# Triplet of the k = 0 roton in ordered J = 0 hydrogen: solution

## 1. Premises and conventions

1. The molecular centres are fixed on an ideal hcp lattice with $N$ sites, periodic boundaries, nearest-neighbour distance $R_0$ and axial ratio $c/a=\sqrt{8/3}$. The $z$ axis is the $c$ axis, and $m$ is the angular momentum about it in units of $\hbar$.
2. Each molecule is a rigid linear rotor with states $|Jm\rangle$, represented by the spherical harmonics $Y_{Jm}$ with the Condon–Shortley phase. In the ground state every molecule has $J=0$. This describes para-H$_2$ and ortho-D$_2$, in which $J$ is even.
3. The orientation-dependent interaction is that of point quadrupoles, summed over all pairs. Other contributions to the excitation energy are the same for every site and every $m$. They are contained in one wavenumber $\nu_0$.
4. The interaction is treated in first order, within the space of states that have one molecule in $J=2$ and all others in $J=0$. The state with molecule $j$ excited is written $|j;m\rangle$.
5. The Raman process transfers the wave vector $\mathbf k=0$, and the light couples to the sum of the molecular polarizabilities.

The task is to find the energies of the $J=2$ states that the light excites from the ground state, the line $S_0(0)$.

## 2. The state reached by light

The polarizability of a linear molecule with axis $\mathbf n$ is $\alpha_{ab}=\bar\alpha\,\delta_{ab}+\Delta\alpha\,(n_an_b-\delta_{ab}/3)$. For given polarizations of the incident and scattered light, the amplitude for $J=0\to J=2,m$ is a number $a_m$. It is the same for every molecule, because all molecules have the same ground state and at $\mathbf k=0$ the phase factors of the incident and scattered light cancel at every site. The $J=2$ part of the state produced by the light is therefore $\sqrt N\sum_m a_m|m\rangle$ with

$$|m\rangle=\frac1{\sqrt N}\sum_j|j;m\rangle .$$

The sum runs over both hcp sublattices with equal sign. The energies sought are those of this in-phase combination.

## 3. Interaction of two linear quadrupoles

Represent a molecule by charges $q$ at $\pm a\mathbf n$ and $-2q$ at its centre, with $a\to0$ at fixed $qa^2$. Its quadrupole moment, defined by $\Theta=\int\rho\,\tfrac12(3\zeta^2-r^2)\,dV$ with $\zeta$ along $\mathbf n$, is $\Theta=2qa^2$.

The three charges form a second difference along $\mathbf n$. In the limit this difference becomes $qa^2(\mathbf n\cdot\nabla)^2=\tfrac12\Theta(\mathbf n\cdot\nabla)^2$. Applying it once for each molecule to the Coulomb energy of unit charges gives

$$U=\frac{\Theta^2}{16\pi\varepsilon_0}\,(\mathbf n_1\cdot\nabla)^2(\mathbf n_2\cdot\nabla)^2\,\frac1R ,$$

where $\mathbf R$ joins the centres. The sign of $\mathbf R$ does not matter, since four derivatives act on an even function.

## 4. Rotational matrix elements

For a vector $\mathbf g$ the addition theorem gives

$$(\mathbf n\cdot\mathbf g)^2=\frac{g^2}{3}+\frac{8\pi}{15}\,g^2\sum_mY_{2m}(\mathbf n)\,Y_{2m}^*(\hat{\mathbf g}).$$

This is a polynomial identity in the components of $\mathbf g$. The commuting derivatives $\nabla$ may therefore replace $\mathbf g$, and $\nabla^2(1/R)=0$ for $R\neq0$ removes every term in $g^2$.

**Diagonal elements.** $\langle00|(\mathbf n\cdot\nabla)^2|00\rangle=\nabla^2/3$, which gives zero on $1/R$. A molecule in $J=0$ thus has no first-order quadrupole energy with any neighbour, whatever the state of that neighbour. What remains is the transfer of the excitation from one molecule to another.

**Transfer elements.** Let $D_m=\langle2m|(\mathbf n\cdot\nabla)^2|00\rangle$ and $\partial_\pm=\partial_x\pm i\partial_y$. Since $Y_{00}=1/\sqrt{4\pi}$, the prefactor is $\frac{1}{\sqrt{4\pi}}\frac{8\pi}{15}=\frac{4\sqrt\pi}{15}$. Inserting the explicit $Y_{2m}$ gives

$$D_0=\frac1{\sqrt5}\,\partial_z^2,\qquad D_{\pm1}=\mp\sqrt{\frac2{15}}\;\partial_\mp\partial_z,\qquad D_{\pm2}=\frac1{\sqrt{30}}\,\partial_\mp^2 .$$

In $D_0$ the combination $3\partial_z^2-\nabla^2$ has been reduced to $3\partial_z^2$.

The amplitude for the excitation to move from $j$ to $i$ is

$$t_{mm'}(\mathbf R_{ij})=\langle i;m|U|j;m'\rangle=\frac{\Theta^2}{16\pi\varepsilon_0}\,D_m\bar D_{m'}\frac1R ,$$

where $\bar D_{m'}$ is $D_{m'}$ with $i\to-i$ in its coefficients.

## 5. The lattice sum is diagonal in m

Acting on $|m'\rangle$, the interaction yields

$$H|m'\rangle=\frac1{\sqrt N}\sum_i\sum_m|i;m\rangle\,T_{mm'},\qquad T_{mm'}=\sum_{j\ne i}t_{mm'}(\mathbf R_{ij}).$$

The sum converges absolutely, because $|t_{mm'}|$ is bounded by a constant times $R^{-5}$. It has the same value at every site. Translations connect the sites of one sublattice, and inversion about the midpoint between two sites of different sublattices exchanges the sublattices, while $t_{mm'}$ is even in $\mathbf R$.

Two symmetries of a site in hcp remove the elements with $m\ne m'$.

* **Threefold axis along $z$.** Since $\partial_\mp$ lowers or raises the azimuthal order by one, $t_{mm'}$ varies with azimuth as $e^{-i(m-m')\varphi}$. Rotation by $2\pi/3$ maps the neighbours onto themselves, so $T_{mm'}=e^{-2\pi i(m-m')/3}\,T_{mm'}$. Hence $T_{mm'}=0$ unless $m-m'$ is $0$ or $\pm3$.
* **Mirror plane $z\to-z$.** For $m-m'=\pm3$ one of the two indices has modulus 2 and the other has modulus 1. The product $D_m\bar D_{m'}$ then contains one factor $\partial_z$, and $t_{mm'}$ is odd in $z$. Its sum vanishes.

Thus $T_{mm'}=T_m\delta_{mm'}$, and each $|m\rangle$ is an eigenstate with energy shift $T_m$.

## 6. The ratio 6 : 1 : −4

On $1/R$ one may set $\partial_+\partial_-=\partial_x^2+\partial_y^2=-\partial_z^2$. The diagonal products become

$$D_0\bar D_0=\frac15\,\partial_z^4=\frac6{30}\,\partial_z^4,$$

$$D_{\pm1}\bar D_{\pm1}=\frac2{15}\,\partial_+\partial_-\partial_z^2=-\frac4{30}\,\partial_z^4,$$

$$D_{\pm2}\bar D_{\pm2}=\frac1{30}(\partial_+\partial_-)^2=\frac1{30}\,\partial_z^4 .$$

The Legendre expansion of $1/|\mathbf R-\epsilon\hat{\mathbf z}|$ in powers of $\epsilon$ has the fourth-order term $\epsilon^4P_4(\cos\theta)/R^5$, where $\theta$ is the angle between $\mathbf R$ and the $c$ axis. Comparison with Taylor's series gives

$$\partial_z^4\frac1R=\frac{24\,P_4(\cos\theta)}{R^5}.$$

Define

$$\Gamma=\frac{\Theta^2}{4\pi\varepsilon_0R_0^5},\qquad S=\sum_{j\neq i}\left(\frac{R_0}{R_{ij}}\right)^5P_4(\cos\theta_{ij}),\qquad w=\frac{\Gamma S}{5}.$$

The numerical factor is $\frac14\cdot24\cdot\frac1{30}=\frac15$, so

$$\boxed{T_0=6w,\qquad T_{\pm2}=w,\qquad T_{\pm1}=-4w.}$$

Two consequences follow.

* **Equal spacing:** $T_0-T_{\pm2}=5w$ and $T_{\pm2}-T_{\pm1}=5w$.
* **Unshifted centre:** with the degeneracies 1, 2 and 2 as weights, $6w+2w-8w=0$.

## 7. Evaluation of S for ideal hcp

Take $R_0=1$ in this section. The lattice consists of triangular planes with cell area $A=\sqrt3/2$ and spacing $d=\sqrt{2/3}$. Relative to the plane of the reference site, planes at even multiples of $d$ are unshifted. Planes at odd multiples are shifted by $\mathbf s$, the vector from a lattice point to the centre of a triangle. Absolute convergence permits summation plane by plane.

**Plane of the reference site.** Here $\cos\theta=0$ and $P_4(0)=3/8$. The squared distances are $n=u^2+uv+v^2$. By the representation theorem for this quadratic form, the number of lattice vectors with squared length $n\ge1$ is $6\sum_{\delta|n}\chi(\delta)$, where $\chi(\delta)=1,-1,0$ for $\delta\equiv1,2,0$ modulo 3. Therefore

$$\sum{}'\rho^{-5}=6\,\zeta(5/2)\,L,\qquad L=\sum_{\delta\ge1}\frac{\chi(\delta)}{\delta^{5/2}} .$$

Writing $\delta^{-5/2}=\frac1{\Gamma_E(5/2)}\int_0^\infty t^{3/2}e^{-\delta t}dt$, with $\Gamma_E$ Euler's gamma function, and summing the geometric series gives

$$L=\frac1{\Gamma_E(5/2)}\int_0^\infty\frac{t^{3/2}\,dt}{1+2\cosh t}.$$

The plane contributes $S_{\rm in}=\frac38\cdot6\,\zeta(5/2)L=\frac94\,\zeta(5/2)L$.

**Other planes.** For $z\ne0$ the two-dimensional Fourier transform of $1/\sqrt{\rho^2+z^2}$ at $G\neq0$ is $2\pi e^{-G|z|}/G$. Four derivatives with respect to $z$ turn it into $2\pi G^3e^{-G|z|}$. The differentiated function is integrable over the plane, so its transform is continuous and vanishes at $G=0$. Poisson's summation formula then gives for one plane at height $z$ with shift $\mathbf s_z$

$$\sum_{\rm plane}\frac{P_4}{R^5}=\frac1{24}\,\frac{2\pi}{A}\sum_{\mathbf G\ne0}G^3e^{-G|z|}\cos(\mathbf G\cdot\mathbf s_z).$$

The reciprocal vectors have lengths $G=g\sqrt n$ with $g=4\pi/\sqrt3=2\pi/A$. A sector of 60° holds one sixth of them, labelled by $u\ge1$, $v\ge0$ with $n=u^2+uv+v^2$. In this sector $\cos(\mathbf G\cdot\mathbf s)=\cos[2\pi(u-v)/3]$, and the other sectors repeat these values.

The geometric series over the planes on one side are

$$\sum_{p\ge1}e^{-2pGd}=\frac1{e^{2Gd}-1},\qquad\sum_{p\ge0}e^{-(2p+1)Gd}=\frac1{2\sinh Gd}.$$

Both sides of the reference plane contribute equally. The prefactor is $2\cdot6\cdot\frac g{24}\,g^3=\frac{g^4}2$, hence

$$S_{\rm out}=\frac{g^4}{2}\sum_{u\ge1,\,v\ge0}n^{3/2}\left[\frac1{e^{2gd\sqrt n}-1}+\frac{\cos[2\pi(u-v)/3]}{2\sinh(gd\sqrt n)}\right].$$

The values are

$$S_{\rm in}=2.536,\qquad S_{\rm out}=−1.634,\qquad S=S_{\rm in}+S_{\rm out}=0.9017.$$

Since $S>0$, also $w>0$. The state $m=0$ lies highest, the pair $|m|=2$ lies in the middle and the pair $|m|=1$ lies lowest.

## 8. Numerical illustration: ortho-D₂ model crystal

Consider a model crystal of ortho-D$_2$ with three assumed parameters: a centre $\nu_0=179$ cm$^{-1}$, a nearest-neighbour distance $R_0=3.6$ Å and a quadrupole moment $\Theta=0.5\,ea_0^2$, where $e$ is the elementary charge and $a_0$ the Bohr radius. Energies are divided by $hc$ to give wavenumbers.

The coupling constant is

$$\frac{\Gamma}{hc}=\frac{\Theta^2}{4\pi\varepsilon_0R_0^5\,hc}=3.77\ \text{cm}^{-1},$$

and the unit of the shifts is

$$\frac{w}{hc}=\frac{S}{5}\,\frac{\Gamma}{hc}=0.679\ \text{cm}^{-1}.$$

| State | Degeneracy | Shift | Shift (cm⁻¹) | Line position (cm⁻¹) |
|---|---|---|---|---|
| $m=0$ | 1 | $6w$ | 4.07 | 183.07 |
| $\lvert m\rvert=2$ | 2 | $w$ | 0.68 | 179.68 |
| $\lvert m\rvert=1$ | 2 | $-4w$ | -2.72 | 176.28 |

Adjacent lines of the model are separated by $5w/(hc)=3.40$ cm$^{-1}$, and the degeneracy-weighted centre remains at $\nu_0$.

Compared with the unshifted centre $\nu_0$, the $m=0$ line lies farthest above, the $|m|=2$ line slightly above and the $|m|=1$ line below, at every nearest-neighbour distance $R_0$ plotted. The centre $\nu_0=179$ cm$^{-1}$ and the quadrupole moment $\Theta=0.5\,ea_0^2$ are held fixed. As $R_0$ grows, the three lines draw together as $R_0^{-5}$ and stay equally spaced.

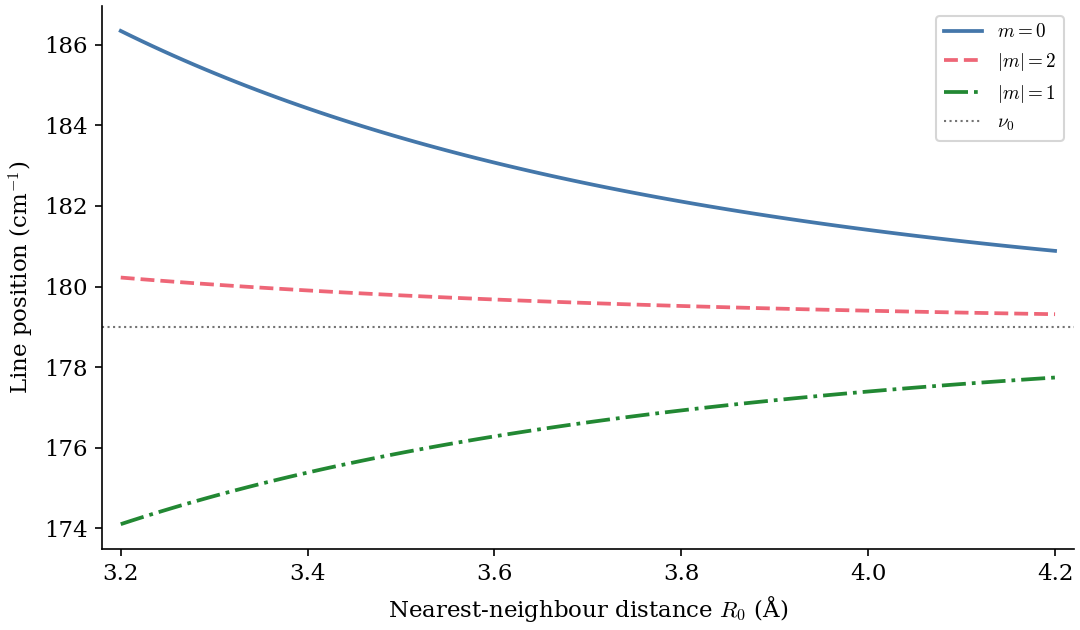

